# Optimal attenuation for a weak return under first-photon pile-up

A timing pixel that records one photon per laser cycle can lose a return because an ambient photon arrives first. A filter in front of the pixel removes ambient photons and signal photons in the same proportion. For a uniform ambient detection rate $b$ and a weak return at delay $t$, the best common transmission is

$$a_{\rm opt}=\min\!\left(1,\frac{1}{bt}\right).$$

It maximises both the probability of detecting the return and the signal-to-noise ratio of its histogram bin. This page shows a wrong route to the filter setting, the symptom that exposes it, and the repair.

## Model and conventions

The setting is a model germanium-on-silicon single-photon detector at 1550 nm. It looks through a filter of tunable transmission at a small target in front of a bright cloud.

- Time $\tau=0$ is the emission of the laser pulse. The detector is armed at that moment in every cycle.
- The first detection in the window $0\le\tau\le T$ is recorded, and the detector then stays blind until the next cycle.
- Ambient light gives Poisson detections at the constant rate $b$ when $a=1$. The rate is the same with and without the target.
- The return is short, arrives at delay $t<T$, and gives a Poisson number of detections with mean $s$ when $a=1$.
- The transmission $a$, with $0<a\le1$, multiplies both $b$ and $s$. Dark counts and afterpulses are set to zero.
- "Total detection probability" means the probability of an ambient detection somewhere in the window, with no return present.
- Laser light scattered by the cloud arrives after $t$, so it cannot block the return. It is left out of the model.

A photon that would be detected at $a=1$ survives the filter with probability $a$, independently of the others. For a Poisson number with mean $m$, the probability that none survives is

$$\sum_{n=0}^{\infty}\frac{e^{-m}m^n}{n!}(1-a)^n=e^{-am}. \tag{1}$$

With $m=b\tau$, the detector is still armed at time $\tau$ with probability $e^{-ab\tau}$.

### Ambient rate from the cloud

The ambient rate follows from the photon energy $hc/\lambda$:

$$b=\frac{\eta\,L\,A\,\Omega\,\delta\lambda}{hc/\lambda}. \tag{2}$$

All optical parameters are assumed values of the model:

| Assumed parameter | Value |
|---|---|
| Cloud spectral radiance $L$ | 0.05 W m$^{-2}$ sr$^{-1}$ nm$^{-1}$ |
| Aperture area $A$ | 20 cm$^2$ |
| Solid angle of the pixel $\Omega$ | 2 × 10⁻⁷ sr |
| Passband $\delta\lambda$ | 1 nm |
| Overall detection efficiency $\eta$ | 0.1 |
| Mean signal detections per pulse $s$ | 0.02 |

They give $b$ = 1.56 × 10⁷ s$^{-1}$. The target is at 100 m, so $t=2d/c$ = 667 ns and $bt$ = 10.4. The window is $T$ = 2000 ns, the bin width is $\Delta$ = 1 ns, and one histogram collects $N$ = 100000 cycles.

## The wrong attempt

> **This section is wrong.** It is kept because its first two lines are correct and make the third look harmless. Do not use its answer.

**W1.** Under ambient light alone, the time of the first detection has the density

$$f(\tau)=ab\,e^{-ab\tau}.$$

The factor $e^{-ab\tau}$ is the pile-up distortion: a constant rate appears as a falling histogram.

**W2.** The total detection probability is

$$p=\int_0^T f(\tau)\,d\tau=1-e^{-abT}.$$

From the start to the end of the window the histogram falls by the factor $1-p$. A small $p$ therefore means a nearly flat histogram.

**W3.** A return is detected best when the histogram is undistorted. The best filter setting therefore holds $p$ well below 5 percent, whatever the target delay.

**W4.** Taking $p$ = 1 percent and solving W2 for the transmission gives

$$a_{\rm w}=\frac{-\ln(1-p)}{bT}.$$

**W5.** In the cloud setting this is $a_{\rm w}$ = 3.22 × 10⁻⁴.

**Wrong answer:** the optimal transmission is 3.22 × 10⁻⁴ for every target in the window.

## The symptom

An optimum must pass a simple test: a step away from it must not improve the quantity that it is said to maximise. Open the filter from $a_{\rm w}$ to $2a_{\rm w}$. For a weak return, the probability of detecting it is proportional to $a$ times the probability $e^{-abt}$ that the detector is still armed. The step changes it by the factor

$$\frac{2a_{\rm w}\,e^{-2a_{\rm w}bt}}{a_{\rm w}\,e^{-a_{\rm w}bt}}=2e^{-a_{\rm w}bt},$$

which is 1.99 here. The return is detected more often, so $a_{\rm w}$ is not a maximum.

A second test needs no numbers. Let $t\to0$. No ambient photon can then arrive before the return, and attenuation has nothing to protect. The best transmission must be $a=1$. The wrong answer does not contain $t$, so it cannot follow this limit.

## The faulty line

The fault is in **W3**. Lines W1 and W2 are correct statements about the shape of the ambient histogram. W3 replaces the quantity to be maximised, the detection of the return, by the flatness of that histogram.

Two things are lost in the replacement.

1. **The price of attenuation.** The filter removes signal photons too. In going from $1/(bt)$ to $a_{\rm w}$, the probability of being armed at $t$ rises from $e^{-1}$ to $e^{-a_{\rm w}bt}$, a gain smaller than the factor $e$. The mean signal falls by the factor 298.
2. **The role of the delay.** Ambient photons that arrive after $t$ cannot block the return. W2 counts them all the way to $T$.

Nor does the distortion have to be avoided in order to recover the rate. Let $n_k$ be the count in bin $k$ and $N_k=N-\sum_{j<k}n_j$ the number of cycles still armed when the bin begins. In each of these cycles the bin receives a detection with probability $1-e^{-\Lambda_k}$, where $\Lambda_k$ is the mean number of detections that the attenuated light would give in the bin. Hence

$$\hat\Lambda_k=-\ln\!\left(1-\frac{n_k}{N_k}\right) \tag{3}$$

estimates $\Lambda_k$. For ambient light alone, putting the expected values of $n_k$ and $N_k$ into (3) gives $\Lambda_k=ab\Delta$ in every bin, so the falling histogram becomes flat again.

## The mended derivation

### Probability of detecting the return

The return is recorded if no ambient photon was detected before $t$ and at least one signal photon is detected. By (1), these independent events give

$$P_s(a)=e^{-abt}\left(1-e^{-as}\right). \tag{4}$$

Its derivative is

$$\frac{dP_s}{da}=e^{-abt}\left[(s+bt)\,e^{-as}-bt\right].$$

The bracket falls as $a$ grows and vanishes once, at

$$a_s=\frac1s\ln\!\left(1+\frac{s}{bt}\right). \tag{5}$$

This is the maximum if $a_s\le1$; otherwise the maximum on the allowed range is at $a=1$. A weak return means $s\ll bt$ and $as\ll1$. Then $a_s\to1/(bt)$ and

$$P_s(a)\simeq s\,a\,e^{-abt}. \tag{6}$$

The competition is now visible. The factor $a$ is the signal that passes the filter, and $e^{-abt}$ is the chance that the detector is still armed. Since

$$\frac{d}{da}\left(a\,e^{-abt}\right)=(1-abt)\,e^{-abt},$$

the product rises up to $a=1/(bt)$ and falls beyond it. With the limit $a\le1$,

$$\boxed{a_{\rm opt}=\min\!\left(1,\frac1{bt}\right)}. \tag{7}$$

### Signal-to-noise ratio of the bin

Let the bin run from $t$ to $t+\Delta$ and contain the whole return. The probability of a count in it is $e^{-abt}(1-e^{-a(b\Delta+s)})$ with the return and

$$B=e^{-abt}\left(1-e^{-ab\Delta}\right)$$

without it. The difference is the excess probability

$$X=e^{-ab(t+\Delta)}\left(1-e^{-as}\right).$$

Define the signal-to-noise ratio as the expected excess count $NX$ divided by the standard deviation of the count under ambient light alone:

$$\mathcal R=\frac{NX}{\sqrt{NB(1-B)}}. \tag{8}$$

For a narrow bin and a weak return, $ab\Delta\ll1$ and $as\ll1$, the leading terms are $X\simeq as\,e^{-abt}$ and $B\simeq ab\Delta\,e^{-abt}$. Therefore

$$\mathcal R(a)\simeq s\sqrt{\frac{N}{b\Delta}}\;\sqrt{a\,e^{-abt}}. \tag{9}$$

The transmission enters through the square root of the same product as in (6). A square root preserves the position of a maximum, so (7) also maximises $\mathcal R$. If the noise includes the fluctuation of the signal counts, $b\Delta$ under the first root becomes $b\Delta+s$. That factor does not contain $a$, and the optimum stays in place.

The rate estimate (3) leads to the same ratio. With $N_k$ replaced by its mean $Ne^{-abt}$, the fraction $n_k/N_k$ has the excess $as$ and the standard deviation $\sqrt{ab\Delta/(Ne^{-abt})}$. Their quotient is (9).

For $bt\ge1$ the value at the optimum is

$$\mathcal R_{\rm opt}=\frac sb\sqrt{\frac{N}{e\,\Delta\,t}}. \tag{10}$$

### Total detection probability at the optimum

For $bt\ge1$, inserting $a=1/(bt)$ in W2 gives

$$p_{\rm opt}=1-e^{-T/t}\;\ge\;1-e^{-1},$$

because $T>t$. At the optimum an ambient photon comes before the return in a fraction $1-e^{-1}$ of the cycles, or 63.2 percent. A cap of 5 percent on $p$ therefore excludes the optimum for every delay with $bt\ge1$.

There is a range in which the cap does no harm. If $bT\le-\ln(1-p)$ for the chosen small $p$, the open filter already meets the cap. Then $bt<1$ as well, and both recipes give $a=1$.

## Size of the error in the cloud setting

For the target at 100 m, the rule (7) gives $a_{\rm opt}$ = 0.0961, and the wrong attempt gave 3.22 × 10⁻⁴. With the same 100000 cycles the two settings compare as follows.

| Quantity | Wrong setting | Correct setting |
|---|---|---|
| Transmission | 3.22 × 10⁻⁴ | 0.0961 |
| Total detection probability (percent) | 1 | 95.0 |
| Expected excess counts in the bin, $N\,a s\,e^{-abt}$ | 0.642 | 70.7 |
| Signal-to-noise ratio from (9) | 0.907 | 9.52 |

The wrong setting is expected to collect less than one signal count in the whole histogram.

By (9), $\mathcal R^2$ is proportional to $N$. The number of cycles needed for a fixed signal-to-noise ratio therefore grows by the factor

$$G=\frac{a_{\rm opt}\,e^{-a_{\rm opt}bt}}{a_{\rm w}\,e^{-a_{\rm w}bt}}=\frac{e^{\,y-1}}{y},\qquad y=a_{\rm w}bt=-\ln(1-p)\,\frac tT, \tag{11}$$

where the second form holds for $bt\ge1$. Here $G$ = 110. The ambient rate has dropped out, so in this regime the loss is set by $p$ and $t/T$.

For a target ratio of $\mathcal R$ = 5 and a laser period of 4000 ns, the correct setting needs 0.110 s and the wrong one 12.2 s. Relaxing the cap to the full 5 percent still leaves a factor of 21.9 in time.

### Check of the approximations

The finite-signal optimum (5) differs from $1/(bt)$ by 0.096 percent in this setting. Maximising the full ratio (8) numerically, with the finite bin width and binomial noise, gives $a$ = 0.0957. This differs from the rule by 0.41 percent.

### Other delays

The same cloud and window, with the target moved, give:

| Distance (m) | $bt$ | $a_{\rm opt}$ | Factor $G$ in cycles |
|---|---|---|---|
| 5 | 0.521 | 1 | 1850 |
| 30 | 3.12 | 0.320 | 366 |
| 100 | 10.4 | 0.0961 | 110 |
| 250 | 26.0 | 0.0384 | 44.3 |

In the first row $bt<1$, and the filter should be fully open. The wrong recipe costs most for the nearest target, which has the fewest ambient photons ahead of it.

The plot below shows the signal-to-noise ratio (9) against the transmission for these four distances, with $b$ = 1.56 × 10⁷ s$^{-1}$, $s$ = 0.02, $\Delta$ = 1 ns and $N$ = 100000 cycles held fixed. For the three farther targets the maximum lies at $a=1/(bt)$ and moves to smaller transmission as the distance grows, while at 5 m the ratio rises all the way to the open filter. The wrong setting lies far to the left of every maximum.

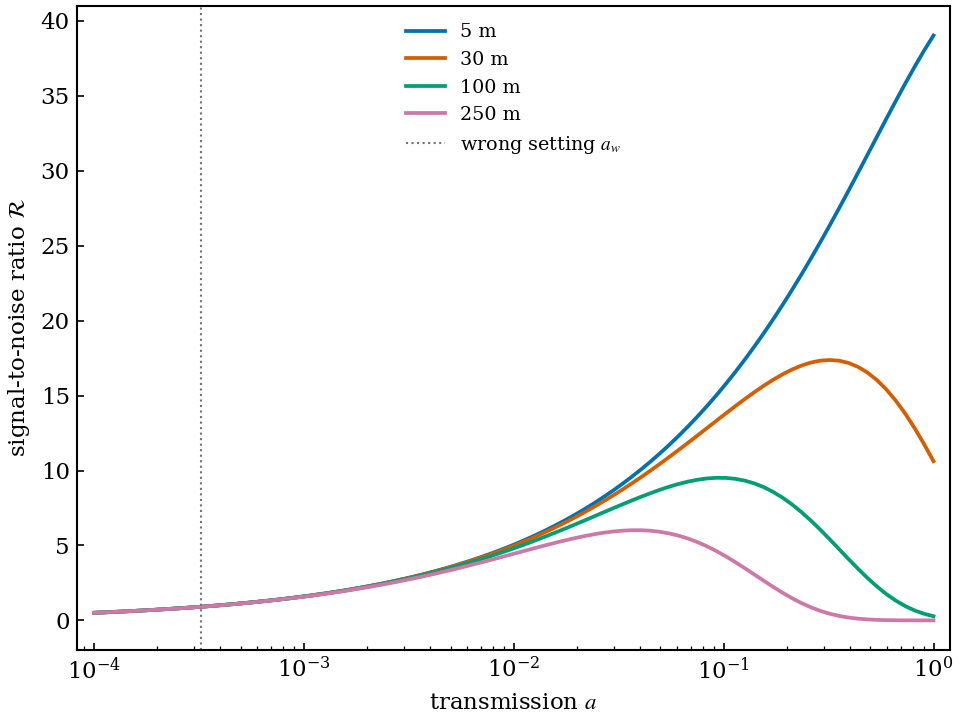

## When the delay is known only as a range

Suppose that the target lies between delays $t_1$ and $t_2$, with $bt_1\ge1$, and that one filter setting must serve them all. Relative to the best setting for its own delay, a return at $t$ is detected with the efficiency

$$g(y)=y\,e^{1-y},\qquad y=abt.$$

This function rises to 1 at $y=1$ and then falls, so the lowest efficiency in the range occurs at one of its ends. The best compromise makes the two ends equal, $t_1e^{-abt_1}=t_2e^{-abt_2}$, which gives

$$a_{\rm c}=\frac{\ln(t_2/t_1)}{b\,(t_2-t_1)}. \tag{12}$$

To see that this is the best worst case, put $r=t_2/t_1>1$. The ends have $y_1=\ln r/(r-1)<1$ and $y_2=r\ln r/(r-1)>1$. A smaller $a$ lowers the efficiency at $t_1$, and a larger $a$ lowers it at $t_2$. Since $y_1<1$ and $bt_1\ge1$, the result also satisfies $a_{\rm c}<1$.

For targets between 30 m and 250 m, (12) gives $a_{\rm c}$ = 0.0926. The efficiency is then at least 58.9 percent over the whole range. With the wrong setting it falls to 0.273 percent at the near end.

## Procedure for the filter

1. Measure $b$ with the laser off. If a fraction $p$ of the cycles records a detection at transmission $a$, W2 gives $b=-\ln(1-p)/(aT)$.
2. For a known delay, set $a=\min(1,1/(bt))$. For a range with $bt_1\ge1$, use (12).
3. Recover the rate in each bin with (3).
4. Test a setting made for a known delay with the symptom above: for a weak return with $bt>1$, a small step of the filter in either direction must lower the expected excess count in the bin.